# Self-consistent Fang–Howard width of an inversion layer

**Student:** An inversion layer on Si(110) holds its electrons in a well that the electrons themselves help to make. How can I get its width without solving Schrödinger's and Poisson's equations together?

**Lecturer:** By minimising an energy over a family of trial functions. First the premises. The semiconductor fills $z>0$, with permittivity $\epsilon$, and an impenetrable barrier at $z=0$ forces the envelope to vanish there. The layer is uniform in the plane. It holds $N_s$ electrons per area, all in one subband level, and $N_d$ ionised acceptors per area, spread uniformly over a depth $W$. The gate carries the balancing positive charge. I keep the kinetic energy and the electrostatic energy of the mean charge density; image, exchange and correlation terms are left out. The elementary charge $e$ is positive, and units are SI.

## The mass along the normal

**Student:** Which mass do I use? On (110) the valley ellipsoids are tilted.

**Lecturer:** Take as the model six equivalent ellipsoidal valleys along the cubic axes, with longitudinal mass $m_l$ and transverse mass $m_t<m_l$. For the $[100]$ valley the inverse-mass tensor is $\mathrm{diag}(1/m_l,1/m_t,1/m_t)$. With the unit normal $\hat z=(1,1,0)/\sqrt2$, its normal component is

$$w_{zz}=\frac12\left(\frac1{m_l}+\frac1{m_t}\right).$$

The four valleys along $\pm[100]$ and $\pm[010]$ share this value. The two along $\pm[001]$ have $w_{zz}=1/m_t$.

**Student:** But the tilted valleys also have a component $w_{xz}$, with $\hat x=(1,-1,0)/\sqrt2$. That couples motion along $z$ to motion in the plane. You can't just drop it.

**Lecturer:** I remove it with a phase. Let $k_x$ be measured from the valley minimum, and write the $z$ part of the wave function as $e^{-iqz}\zeta(z)$ with $q=w_{xz}k_x/w_{zz}$. With $p=-i\,d/dz$, the phase replaces $p$ by $p-q$ when the operator acts on $\zeta$. The terms containing $p$ become

$$w_{zz}(p-q)^2+2w_{xz}k_x(p-q)=w_{zz}\left[(p-q)^2+2q(p-q)\right]=w_{zz}(p^2-q^2).$$

The cross term is gone. The leftover $-w_{zz}q^2$ belongs to the in-plane energy and doesn't involve the shape of $\zeta$. The phase also leaves the density $|\zeta|^2$ unchanged. So the normal motion has mass

$$m_z=\frac1{w_{zz}}=\frac{2m_lm_t}{m_l+m_t}$$

in the four tilted valleys.

**Student:** Why should the electrons choose those four?

**Lecturer:** Since $m_l>m_t$, we have $m_z>m_t$. Put the ground state of the lighter mass into the Hamiltonian of the heavier mass, with the same potential. The potential energy is unchanged and the kinetic energy falls, so the variational principle gives the heavier mass a lower ground level. The occupied level is therefore the fourfold one, and its four copies share the same $\zeta$.

## The trial function

**Lecturer:** Choose the Fang–Howard function, with one parameter $b>0$:

$$\zeta(z)=\sqrt{\frac{b^3}{2}}\;z\,e^{-bz/2}.$$

It vanishes at $z=0$. From $\int_0^\infty z^n e^{-bz}dz=n!/b^{n+1}$ it is normalised, and its mean depth is

$$\langle z\rangle=\frac{b^3}{2}\,\frac{3!}{b^4}=\frac3b.$$

The kinetic energy of the normal motion follows by one integration by parts, whose boundary terms vanish:

$$T=\frac{\hbar^2}{2m_z}\int_0^\infty(\zeta')^2dz
=\frac{\hbar^2}{2m_z}\,\frac{b^3}{2}\int_0^\infty\left(1-bz+\frac{b^2z^2}{4}\right)e^{-bz}dz.$$

The three terms integrate to $(1-1+\tfrac12)/b$, so

$$T=\frac{\hbar^2b^2}{8m_z}.$$

At fixed $N_s$ the in-plane kinetic energy doesn't depend on $b$.

## The electrostatic energy

**Student:** Now I add the electron's potential energy in the Hartree potential and minimise?

**Lecturer:** Let's start from the field energy, so that each pair of charges is counted once. Define the fraction of electrons deeper than $z$:

$$S(z)=\int_z^\infty\zeta^2\,dz'=e^{-bz}\left(1+bz+\frac{b^2z^2}{2}\right).$$

You can check it by differentiation: $S'=-\zeta^2$ and $S(\infty)=0$. The displacement field vanishes deep in the semiconductor, and all charge in it is negative. Gauss's law then gives, for $z<W$,

$$D(z)=e\left[N_d\left(1-\frac zW\right)+N_sS(z)\right].$$

The field in the insulator is set by the total $N_s+N_d$, so its energy is independent of $b$. In the semiconductor the energy per area is $\int D^2/(2\epsilon)\,dz$. Its square has three parts. The $N_d^2$ part is independent of $b$. The other two, divided by $N_s$, give the energy per electron

$$U=\frac{e^2}{\epsilon}\left[N_d\int_0^W\left(1-\frac zW\right)S\,dz+\frac{N_s}{2}\int_0^\infty S^2dz\right].$$

In the last integral the upper limit has been moved from $W$ to infinity, consistent with the limit $bW\to\infty$ that I now take.

**Student:** What does that limit do to the first integral?

**Lecturer:** Integration by parts gives $\int_0^\infty S\,dz=\langle z\rangle=3/b$ and $\int_0^\infty zS\,dz=\langle z^2\rangle/2=6/b^2$. Up to terms carrying $e^{-bW}$, the first integral is

$$\frac3b-\frac6{b^2W}=\frac3b\left(1-\frac2{bW}\right).$$

The bracket tends to 1. Physically, the depletion charge then makes a uniform field across the channel.

For the second integral put $x=bz$:

$$\int_0^\infty S^2dz=\frac1b\int_0^\infty e^{-2x}\left(1+2x+2x^2+x^3+\frac{x^4}{4}\right)dx.$$

Term by term this is

$$\frac1b\left(\frac12+\frac12+\frac12+\frac38+\frac3{16}\right)=\frac{33}{16b}.$$

Hence

$$U=\frac{3e^2}{\epsilon b}\left(N_d+\frac{11}{32}N_s\right).$$

## The objection about the half

**Student:** I object to the $\tfrac12$ in front of $N_s$. One electron feels the full potential of the others. Its subband energy contains $33e^2N_s/(16\epsilon b)$, not half of that.

**Lecturer:** The subband energy does contain the full term. But you may not minimise it while the potential changes along with the trial function. Schrödinger's equation is variational for a *given* potential. So let the potential come from a density with parameter $a$, and let the electron have parameter $b$. After an integration by parts its energy in the field of the other electrons is

$$\frac{e^2N_s}{\epsilon}G(a,b),\qquad G(a,b)=\int_0^\infty S_a(z)S_b(z)\,dz.$$

Differentiate with respect to $b$ at fixed $a$, and set $a=b$ afterwards. That last step is self-consistency.

**Student:** And the half comes back?

**Lecturer:** Yes, because $G$ is symmetric. The derivative of $G(b,b)$ collects two equal contributions, one from each argument, so

$$\left.\frac{\partial G(a,b)}{\partial b}\right|_{a=b}=\frac12\frac{d}{db}\frac{33}{16b}=-\frac{33}{32b^2}.$$

This is the slope that the total energy gives. Both routes lead to the same $b$. Minimising the subband energy with a moving potential would replace $11/32$ by $11/16$ and make the layer too thin within this model.

## The minimum

**Lecturer:** Write $N^*=N_d+\tfrac{11}{32}N_s$. The part of the energy per electron that depends on $b$ is

$$E(b)=\frac{\hbar^2b^2}{8m_z}+\frac{3e^2N^*}{\epsilon b}.$$

Setting its derivative to zero gives

$$\frac{\hbar^2b}{4m_z}=\frac{3e^2N^*}{\epsilon b^2},$$

and therefore

$$\boxed{\,b^3=\frac{12m_ze^2}{\epsilon\hbar^2}\left(N_d+\frac{11}{32}N_s\right),\qquad\langle z\rangle=\frac3b\,}$$

**Student:** How do you know it's a minimum, and that there isn't another one?

**Lecturer:** The second derivative is $\hbar^2/(4m_z)+6e^2N^*/(\epsilon b^3)$, positive for every $b>0$. The function is convex, so its one stationary point is the global minimum within the trial family. Multiplying the stationarity condition by $b$ also shows that $U=2T$ there, hence $E=3T$.

## Numbers for Si(110)

**Student:** Let's have a width, then, for $N_s=$ 2 × 10¹² cm$^{-2}$.

**Lecturer:** For the permittivity I use the compiled static dielectric constant of silicon, 11.7 (Ioffe Institute, 300 K), and assume that it applies to the layer. The remaining parameters are assumed: $m_l=$ 0.9 $m_0$ and $m_t=$ 0.2 $m_0$, where $m_0$ is the free-electron mass, $N_d=$ 10¹¹ cm$^{-2}$ and $W=$ 1000 nm. The results are therefore those of the model.

| Quantity | Value |
|---|---|
| Normal mass $m_z/m_0$ | 0.327 |
| Effective density $N^*$ | 7.88 × 10¹¹ cm$^{-2}$ |
| Parameter $b$ | 0.856 nm$^{-1}$ |
| Mean depth $3/b$ | 3.50 nm |
| Normal kinetic energy $T$ | 21.3 meV |

**Student:** And the limit $bW\to\infty$? Your $W$ is finite.

**Lecturer:** The relative correction to the depletion term was $2/(bW)$. Here it is 0.0023, below one hundredth.

**Student:** What would my double-counted version have given?

**Lecturer:** A mean depth of 2.84 nm. The self-consistent Fang–Howard value for this model layer is 3.50 nm.

The self-consistent mean depth is compared here with your double-counted one as $N_s$ varies, with $N_d=$ 10¹¹ cm$^{-2}$ and the masses and permittivity held fixed. The two nearly agree at low $N_s$, where the depletion charge dominates $N^*$. They separate as the electrons' own field takes over, and the double-counted layer is always the thinner one.

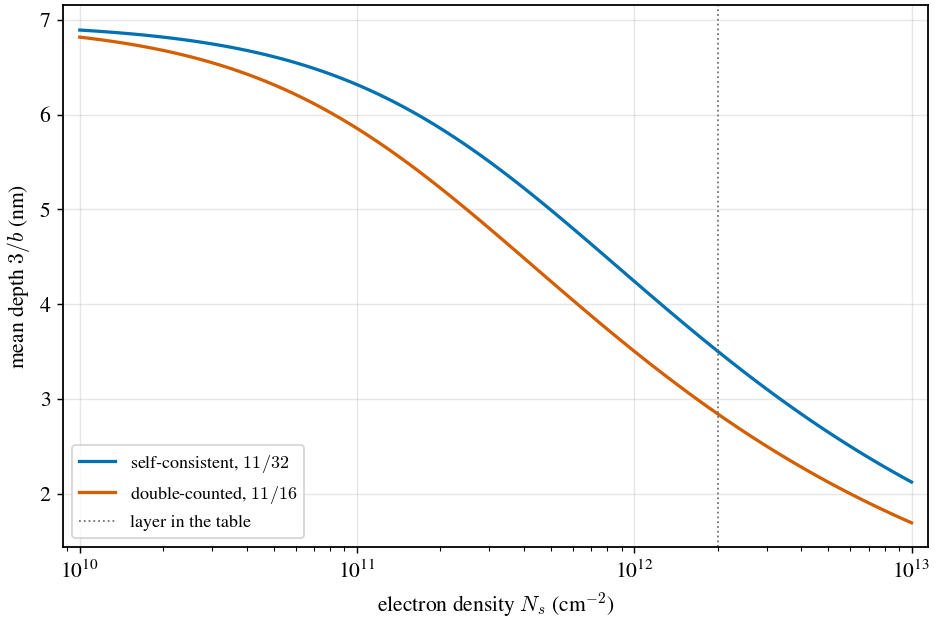

